**Question.** In second-order R12 theory each pair of occupied orbitals gets a term $t\,\hat Q_{12}r_{12}|ij\rangle$. Suppose $i$ sits on one Mg atom and $j$ on the other, with the atoms a long distance $R$ apart. The factor $r_{12}$ is then about $R$, which grows. Does the projector rescue this? What happens to the energy if $t$ is fixed by the cusp condition, or if it is optimised? And does a Slater factor behave better?

---

**Answer.** The projector removes the growing part but leaves a function of order $R^{-1}$, whereas the dispersion function is of order $R^{-3}$. With fixed $t$ this gives a repulsive energy of order $R^{-2}$. The optimised $t$ falls as $R^{-2}$. A Slater factor at fixed $t$ is exponentially small between the atoms.

## Premises

Hartree atomic units are used in all formulas.

1. The fragments A and B are neutral, spherical and closed-shell, with centres at $0$ and $R\hat z$. The occupied orbitals $i$ on A and $j$ on B are real, of s type, and decay exponentially or faster. Terms containing the overlap of orbitals on different fragments are dropped.
2. $\hat Q_{12}=(1-\hat O_1)(1-\hat O_2)$, where $\hat O$ projects onto the occupied orbitals.
3. The zeroth-order operator is $\hat H_0=\hat h_1+\hat h_2$, with $\hat h|i\rangle=e_i|i\rangle$, $\hat h|j\rangle=e_j|j\rangle$ and $E_0=e_i+e_j$. On the range of $\hat Q_{12}$, $\hat H_0-E_0\ge\delta>0$.
4. For a normalised pair function $\Phi$, the second-order energy is the minimum over $u=\hat Q_{12}u$ of the Hylleraas functional
$$J[u]=2\langle u|r_{12}^{-1}|\Phi\rangle+\langle u|\hat H_0-E_0|u\rangle .$$
Mean-field terms are one-electron operators and do not couple $\Phi$ to the range of $\hat Q_{12}$.

## Step 1: expand the distance

Let $\mathbf r_1=\mathbf a$, $\mathbf r_2=R\hat z+\mathbf b$ and $\mathbf d=\mathbf b-\mathbf a$. Then
$$r_{12}=\sqrt{(R+d_z)^2+d_x^2+d_y^2}=R+d_z+\frac{d_x^2+d_y^2}{2R}+O(R^{-2}),$$
$$\frac1{r_{12}}=\frac1R-\frac{d_z}{R^2}+\frac{2d_z^2-d_x^2-d_y^2}{2R^3}+O(R^{-4}).$$
These expansions can be used inside matrix elements. The region $|\mathbf d|>R/2$ has exponentially small weight, $r_{12}$ grows only linearly there, and $r_{12}^{-1}$ is locally square-integrable.

## Step 2: apply the projector

A one-electron term $f(\mathbf a)$ gives
$$\hat Q_{12}f(\mathbf a)|ij\rangle=(1-\hat O_1)f|i\rangle\,(1-\hat O_2)|j\rangle=0,$$
because $j$ is occupied. Functions of $\mathbf b$ alone, and constants, vanish in the same way. Only products of $\mathbf a$ and $\mathbf b$ components survive. Since $d_x^2=a_x^2+b_x^2-2a_xb_x$,
$$\hat Q_{12}r_{12}|ij\rangle=-\frac1R\left(w^A_xw^B_x+w^A_yw^B_y\right)+O(R^{-2}),$$
$$\hat Q_{12}r_{12}^{-1}|ij\rangle=\frac1{R^3}\left(w^A_xw^B_x+w^A_yw^B_y-2w^A_zw^B_z\right)+O(R^{-4}),$$
where $w^A_x=(1-\hat O)a_x|i\rangle$, $w^B_x=(1-\hat O)b_x|j\rangle$, and likewise for $y$ and $z$.

The second line drives dispersion. The first-order function is $-(\hat H_0-E_0)^{-1}$ acting on it, so it is of order $R^{-3}$. The linear factor is larger by two powers of $R$ and has no $zz$ part.

## Step 3: the two matrix elements

By spherical symmetry $w_x,w_y,w_z$ on one fragment are mutually orthogonal, are not coupled by $\hat h$, and share one squared norm, $n_A$ or $n_B$. Define the mean excitation energies
$$\varepsilon_A=\frac{\langle w^A_x|\hat h-e_i|w^A_x\rangle}{n_A},\qquad \varepsilon_B=\frac{\langle w^B_x|\hat h-e_j|w^B_x\rangle}{n_B},\qquad \Delta=\varepsilon_A+\varepsilon_B .$$
The $xx$ and $yy$ products contribute equally, so
$$V=\langle ij|r_{12}^{-1}\hat Q_{12}r_{12}|ij\rangle=-\frac{2n_An_B}{R^4}+O(R^{-5}),$$
$$B=\langle ij|r_{12}\hat Q_{12}(\hat H_0-E_0)\hat Q_{12}r_{12}|ij\rangle=\frac{2n_An_B\Delta}{R^2}+O(R^{-3}).$$

The spin-adapted pairs are $\Phi_\pm=(|ij\rangle\pm|ji\rangle)/\sqrt2$. Elements between $|ij\rangle$ and $|ji\rangle$ contain interfragment overlap and are dropped. Hence $V$ and $B$ are the same for the singlet and the three triplet components, and
$$J(t)=2tV+t^2B .$$

## Step 4: fixed amplitudes

The electron–electron cusp conditions set $t=\tfrac12$ for the singlet and $t=\tfrac14$ for each triplet. Summing the four components gives
$$E_{\rm fix}=\left(V+\tfrac14B\right)+3\left(\tfrac12V+\tfrac1{16}B\right)=\tfrac52V+\tfrac7{16}B=\frac{7n_An_B\Delta}{8R^2}+O(R^{-3}).$$
The leading term is positive because $\Delta>0$. The attraction in $V$ starts only at $R^{-4}$. This is a spurious repulsion of order $R^{-2}$.

## Step 5: optimised amplitudes

Setting $J'(t)=0$ gives, to leading order,
$$t_{\rm opt}=-\frac VB=\frac1{\Delta R^2},\qquad E_{\rm opt}=-\frac{V^2}{B}=-\frac{2n_An_B}{\Delta R^6}\quad\text{per spin component}.$$
The amplitude must fall as $R^{-2}$ to turn an $R^{-1}$ function into an $R^{-3}$ one. The energy then has the right power of $R$.

If the $w$ are eigenfunctions of $\hat h$, the full second-order energy follows from all three products, whose squared coefficients are $1$, $1$ and $4$:
$$E_{\rm disp}=-\frac{6n_An_B}{\Delta R^6}\quad\text{per spin component}.$$
In that case the optimised linear factor recovers one third of the dispersion energy, because it lacks the $zz$ product.

## Step 6: adding ordinary virtual pairs does not cure fixed amplitudes

Let $\hat V$ project onto a finite set of virtual orbitals, and replace $\hat Q_{12}$ in the geminal by $\hat Q_{12}-\hat V_1\hat V_2$. Suppose $\hat V$ preserves spherical symmetry on each fragment and contains fractions $q_A,q_B$ of the squared norms of $w^A,w^B$. The part of $w^A_xw^B_x$ removed has squared norm $q_Aq_Bn_An_B$, so the fixed geminal term $u$ obeys
$$\|u\|^2=\frac{2t^2n_An_B(1-q_Aq_B)}{R^2}+O(R^{-3}).$$

Now add any combination $c$ of virtual pairs. It is orthogonal to $u$, so $y=\|u+c\|\ge\|u\|$. With $W=\|\hat Q_{12}r_{12}^{-1}\Phi\|=O(R^{-3})$, premise 3 and the Cauchy–Schwarz inequality give
$$J[u+c]\ge\delta y^2-2Wy .$$
The right side increases with $y$ for $y>W/\delta$. If $q_Aq_B<1$, $\|u\|$ exceeds $W/\delta$ at large $R$, and therefore
$$J[u+c]\ge\delta\|u\|^2-2W\|u\|=\frac{2t^2\delta n_An_B(1-q_Aq_B)}{R^2}+O(R^{-3}).$$
The $R^{-2}$ repulsion survives even when the virtual-pair amplitudes are optimised.

## Step 7: the Slater factor

Take $f=(1-e^{-\gamma r_{12}})/\gamma$, which equals $r_{12}$ to first order at small $r_{12}$ and so keeps the same cusp amplitudes. The constant is projected out. Since $r_{12}\ge R+b_z-a_z$, and a projector cannot increase a norm,
$$\|\hat Q_{12}f|ij\rangle\|\le\frac{e^{-\gamma R}}\gamma\sqrt{\langle i|e^{2\gamma a_z}|i\rangle\langle j|e^{-2\gamma b_z}|j\rangle}.$$
When these two averages are finite, the interfragment function at fixed $t$ falls at least as fast as $e^{-\gamma R}$. The $R^{-6}$ dispersion energy must then come from the virtual pairs.

## Numerical illustration: a model of Mg₂

Each atom is represented by one doubly occupied orbital $\varphi\propto e^{-r^2/4s^2}$, the ground state of a harmonic mean field of frequency $\omega=1/(2s^2)$. The mean field between the atoms is omitted. The assumed width is $s=$ 2 $a_0$, the assumed Slater exponent is $\gamma=$ 1 $a_0^{-1}$, and the chosen distance is $R=$ 20 $a_0$. The results belong to this model, not to the real molecule.

Here $w_x=x\varphi$, $n_A=n_B=s^2$ and $\Delta=2\omega=1/s^2$. The leading terms are
$$B=\frac{2s^2}{R^2},\quad V=-\frac{2s^4}{R^4},\quad t_{\rm opt}=\frac{s^2}{R^2},\quad E_{\rm opt}=-\frac{2s^6}{R^6}\ \text{per component}.$$

The model also allows $V$ and $B$ to be found without expanding in $1/R$. Averaging $r_{12}$ and $r_{12}^{-1}$ over a Gaussian density of width $\sigma$ at distance $D$ gives
$$g_\sigma(D)=\sigma\sqrt{\tfrac2\pi}\,e^{-D^2/2\sigma^2}+\left(D+\frac{\sigma^2}D\right)\operatorname{erf}\frac D{\sqrt2\,\sigma},\qquad k_\sigma(D)=\frac1D\operatorname{erf}\frac D{\sqrt2\,\sigma}.$$
The distance $D$ from an electron to the other atom's centre has the density
$$p(D)=\frac{D}{Rs\sqrt{2\pi}}\left[e^{-(D-R)^2/2s^2}-e^{-(D+R)^2/2s^2}\right].$$
For a ground state, $\langle G\varphi|\hat h-e|G\varphi\rangle=\tfrac12\int\varphi^2|\nabla G|^2d^3r$ for real $G$. Also $|\nabla_1r_{12}|=|\nabla_2r_{12}|=1$. Writing $\hat Q_{12}=1-\hat O_1-\hat O_2+\hat O_1\hat O_2$ then gives
$$B=1-\int_0^\infty p\,g_s'^2\,dD,\qquad V=1-2\int_0^\infty p\,g_sk_s\,dD+g_{\sqrt2s}(R)\,k_{\sqrt2s}(R).$$

| Quantity | Leading term | Unexpanded $r_{12}$ |
|---|---|---|
| $B$ (atomic units) | 0.0200 | 0.0201 |
| $V$ (atomic units) | −2.00 × 10⁻⁴ | −2.06 × 10⁻⁴ |
| Fixed amplitudes, four components (meV) | 238 | 225 |
| Optimised amplitude ($a_0^{-1}$) | 0.0100 | 0.0103 |
| Optimised energy, four components (meV) | −0.218 | −0.231 |

The leading dispersion energy of the model, summed over four components, is −0.653 meV. The fixed linear factor instead gives a repulsion of 225 meV.

The gap between the fixed-amplitude repulsion and the dispersion attraction widens as the atoms separate, since the first falls as $R^{-2}$ and the second as $R^{-6}$. The curves are the magnitudes of the leading terms, summed over four components, for $s=$ 2 $a_0$. The optimised energy runs parallel to the dispersion energy, at one third of its size.

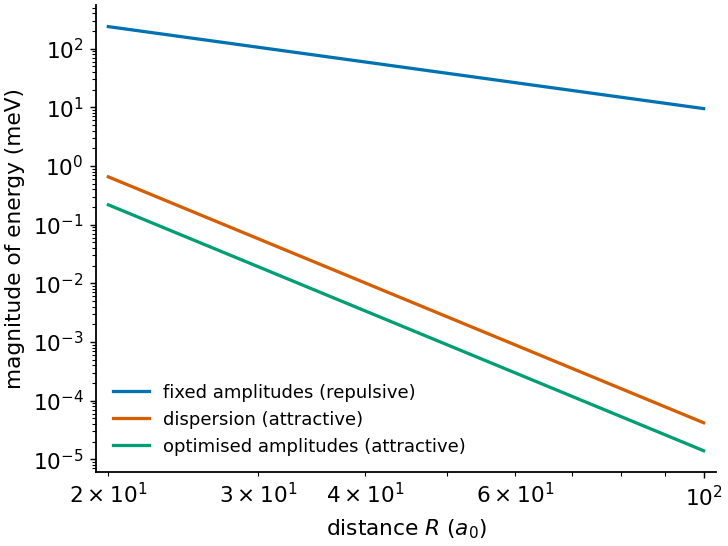

For the Slater factor, $\hat Q_{12}$ commutes with $\hat H_0$, and $\hat H_0-E_0\ge0$ on the whole space of the model. Its counterpart of $B$ is therefore at most $\langle f'^2\rangle=\langle e^{-2\gamma r_{12}}\rangle\le e^{-2\gamma R+4\gamma^2s^2}$. The quadratic energy term, $\tfrac7{16}$ of this, is at most 4.49 × 10⁻⁷ meV, against 239 meV for the linear factor.